Reading a band tail from the subthreshold swing of an FD-SOI transistor

A model silicon nMOS transistor on fully depleted SOI is cooled, and its subthreshold swing S = dV_G/d(log₁₀ I) is read at nine temperatures. The readings below are made for this exercise and rounded as data are. Their errors are independent, with a standard error of 0.1 mV per decade each.

T (K) : S (mV per decade)
0.1 : 7.4
1 : 7.3
4 : 7.2
10 : 7.5
20 : 7.3
35 : 8.0 (set aside for a check)
60 : 12.7
80 : 16.7
100 : 21.0

The task is to find the energy width of the band tail and the gate coupling factor, each with its error.

Step 1. State the model

Let N(E) be the number of electron states per area and energy, spin included. Below the band edge E_C the states form an exponential tail; above it their density is constant:

N(E) = N₀ exp[(E − E_C)/W_t] for E < E_C,
N(E) = N₀ for E > E_C.

The tail holds N₀W_t states per area. The states are filled by the Fermi function f = 1/(1 + exp[(E − E_F)/kT]), and n is the resulting sheet density of electrons.

Four premises link n to the readings.
• At each temperature I is proportional to n, with a factor that does not depend on V_G. Tail and band electrons share this factor.
• The drain voltage is so small that one Fermi level E_F serves the whole channel.
• The channel charge does not disturb the potential, so E_F − E_C changes by q/m per unit of gate voltage, with q > 0 and constant m.
• W_t, m and N₀ do not depend on temperature.

Every slope is taken at the same density n = νN₀W_t, with an assumed ν = 10⁻⁴.

Pause and predict: if tail electrons carry the current, what sets the swing, kT or W_t?

Step 2. Find the swing without approximating the integral

Measure energy from E_C in units of kT: x = (E − E_C)/kT, η = (E_F − E_C)/kT and a = kT/W_t. Split the density into n = n_tail + n_band, with

n_tail = N₀kT t, where t = ∫ exp(ax)/(1 + exp(x − η)) dx from −∞ to 0,
n_band = N₀kT b, where b = ln(1 + exp η).

Now differentiate with respect to η. In t, the derivative of the Fermi function with respect to η is minus its derivative with respect to x. Integration by parts then gives

dt/dη = a t − 1/(1 + exp(−η)).

The band part gives db/dη = 1/(1 + exp(−η)).

Pause and predict: what is left when the two are added?

The edge terms cancel, because N(E) is continuous at E_C. Hence d(t + b)/dη = a t, or

d(ln n)/dE_F = (1/W_t) n_tail/n.

Since dE_F/dV_G = q/m, the swing is

S = m (W_t/q) ln 10 × n/n_tail. (1)

The swing is thus a fixed voltage times the ratio of all electrons to tail electrons. Because n ≥ n_tail, it cannot fall below m (W_t/q) ln 10.

Step 3. Take the two deep-subthreshold limits

Let E_F lie far below E_C, so that η → −∞ at fixed a.

Case kT < W_t, or a < 1. Extend the integral t to x = +∞ and put y = exp(x − η). It becomes

exp(aη) ∫ y^(a−1)/(1 + y) dy from 0 to ∞ = exp(aη) π/sin(πa).

The part added above x = 0 is smaller than exp(η)/(1 − a), and b is smaller than exp(η). Both vanish relative to exp(aη). Therefore

n → N₀ exp[(E_F − E_C)/W_t] πkT/sin(πkT/W_t),

and n/n_tail → 1. The temperature changes the prefactor of n but not the slope of ln n against E_F, so S → m (W_t/q) ln 10.

Case kT > W_t, or a > 1. Write the Fermi function as exp(η)/(exp η + exp x). As η → −∞,

t exp(−η) → ∫ exp[(a − 1)x] dx from −∞ to 0 = 1/(a − 1),

while b exp(−η) → 1. So n/n_tail → 1 + (a − 1) = a, and S → m (kT/q) ln 10.

The two limits meet at T_c = W_t/k.

Pause and predict: which readings fix m, and which fix the product mW_t?

Step 4. Invert the data

From 0.1 to 20 K the readings show no trend beyond their scatter. Treat them as a plateau S_p and take their mean:

S_p = 7.34 mV per decade.

From 60 to 100 K the readings rise nearly in proportion to T. Fit S = gT through the origin by minimising Σ(S_i − gT_i)². Setting the derivative with respect to g to zero gives

g = Σ T_i S_i / Σ T_i² = 0.2099 mV per decade per kelvin.

The limits of Step 3 say that S_p = m (W_t/q) ln 10 and g = m (k/q) ln 10. Solve them:

m = qg/(k ln 10) = 1.058,
W_t = kS_p/g = 3.01 meV,
T_c = S_p/g = 35.0 K.

The factor m cancels from W_t, so the tail width needs no separate knowledge of the gate stack. All eight fitted readings lie within two standard errors of their fitted lines.

Step 5. Carry the errors through

Let σ be the standard error of one reading. The mean of five has the error σ_p = σ/√5 = 0.045 mV per decade. The slope is a weighted sum with weights T_i/ΣT_j², so

σ_g = σ/√(Σ T_i²) = 7.1 × 10⁻⁴ mV per decade per kelvin.

Pause and predict: if g comes out too large, which way do m and W_t move?

To first order in the errors,

δm/m = δg/g,
δW_t/W_t = δS_p/S_p − δg/g.

S_p and g come from different readings, so their errors are independent and add in squares:

σ_m/m = σ_g/g = 0.34 percent,
σ_W/W_t = √[(σ_p/S_p)² + (σ_g/g)²] = 0.70 percent.

The results are

m = 1.058 ± 0.004,
W_t = 3.01 ± 0.02 meV,
T_c = 35.0 ± 0.2 K.

A high g raises m and lowers W_t. Their errors therefore have a negative correlation, −(σ_g/g)/(σ_W/W_t) = −0.48. The plateau contributes the larger share of σ_W, since σ_p/S_p exceeds σ_g/g.

Scale errors act differently. If all gate voltages are too large by one common factor, S_p and g grow by that factor; m follows and W_t stays. If the recorded temperatures of the rising branch are too large by a factor 1 + u, then g is too small by that factor. The inferred m is divided by 1 + u and W_t is multiplied by it. The same thermometer error leaves S_p unchanged as long as the true temperatures stay on the plateau.

Step 6. Check that the limits were allowed

The readings were taken at finite density, while Step 4 used limits. The inferred W_t now lets you test that choice.

Start with the plateau. At E_F = E_C, a state at a given distance above the edge is filled with the same probability as one equally far below is empty. There are fewer states below, so heating adds more electrons than it removes, and n ≥ N₀W_t. Step 2 gives d(ln n)/dE_F ≤ 1/W_t. Going down from the edge, it follows that

n ≥ N₀W_t exp[(E_F − E_C)/W_t].

At n = νN₀W_t this means exp[(E_F − E_C)/W_t] ≤ ν. With ln(1 + exp η) ≤ exp η,

n_band/n ≤ a ν^(1/a − 1).

For ν < 1 the bound rises with a, so its value at 20 K covers the colder readings too. There it is 5.8 × 10⁻⁴, and by (1) it raises S by at most 0.0043 mV per decade.

For the rising branch, place E_F where the limiting density N₀kT exp(η) a/(a − 1) equals νN₀W_t, and evaluate t by numerical integration. Equation (1) then differs from m (kT/q) ln 10 by 0.0072 mV per decade at 60 K. On both branches the shift is less than a fifth of the error of one reading.

Step 7. Predict the reading that was set aside

Pause and predict: at T_c both limits give the same swing, S_p. Should the reading at 35 K equal S_p?

The inferred T_c agrees with 35 K within its error, so evaluate (1) at a = 1. With y = exp x the tail integral becomes elementary:

t = ∫ dy/(1 + y exp(−η)) from 0 to 1 = exp(η) ln(1 + exp(−η)).

The density condition t + b = ν gives η = −11.8. Then

S(T_c) = S_p (1 + b/t) = 7.96 mV per decade.

The reading is 8.0 mV per decade, which agrees within its error. A sharp corner would give S_p, which lies more than five standard errors of one reading below it. At T_c the band still holds a fraction 7.8 percent of the electrons at this density, and these electrons lift the swing above the corner.

The full swing (1) bends smoothly from the plateau S_p to the rising line gT, and the reading set aside lies on this bend, above the sharp corner. The curve is drawn against temperature at the fixed density ν = 10⁻⁴, with the inferred m = 1.058 and W_t = 3.01 meV.

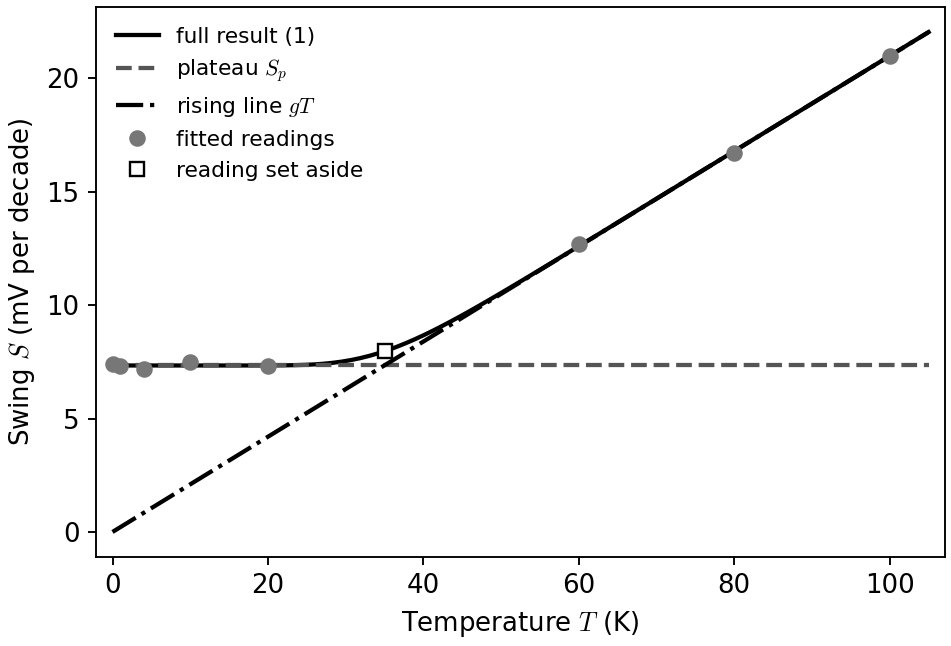

Try it yourself: suppose only the readings at 20 and 100 K were available. Find W_t and its error.

Answer: W_t = k × 100 K × S(20 K)/S(100 K) = 3.00 meV. The two relative reading errors add in squares, which gives ± 0.04 meV. This is larger than the error from all eight readings.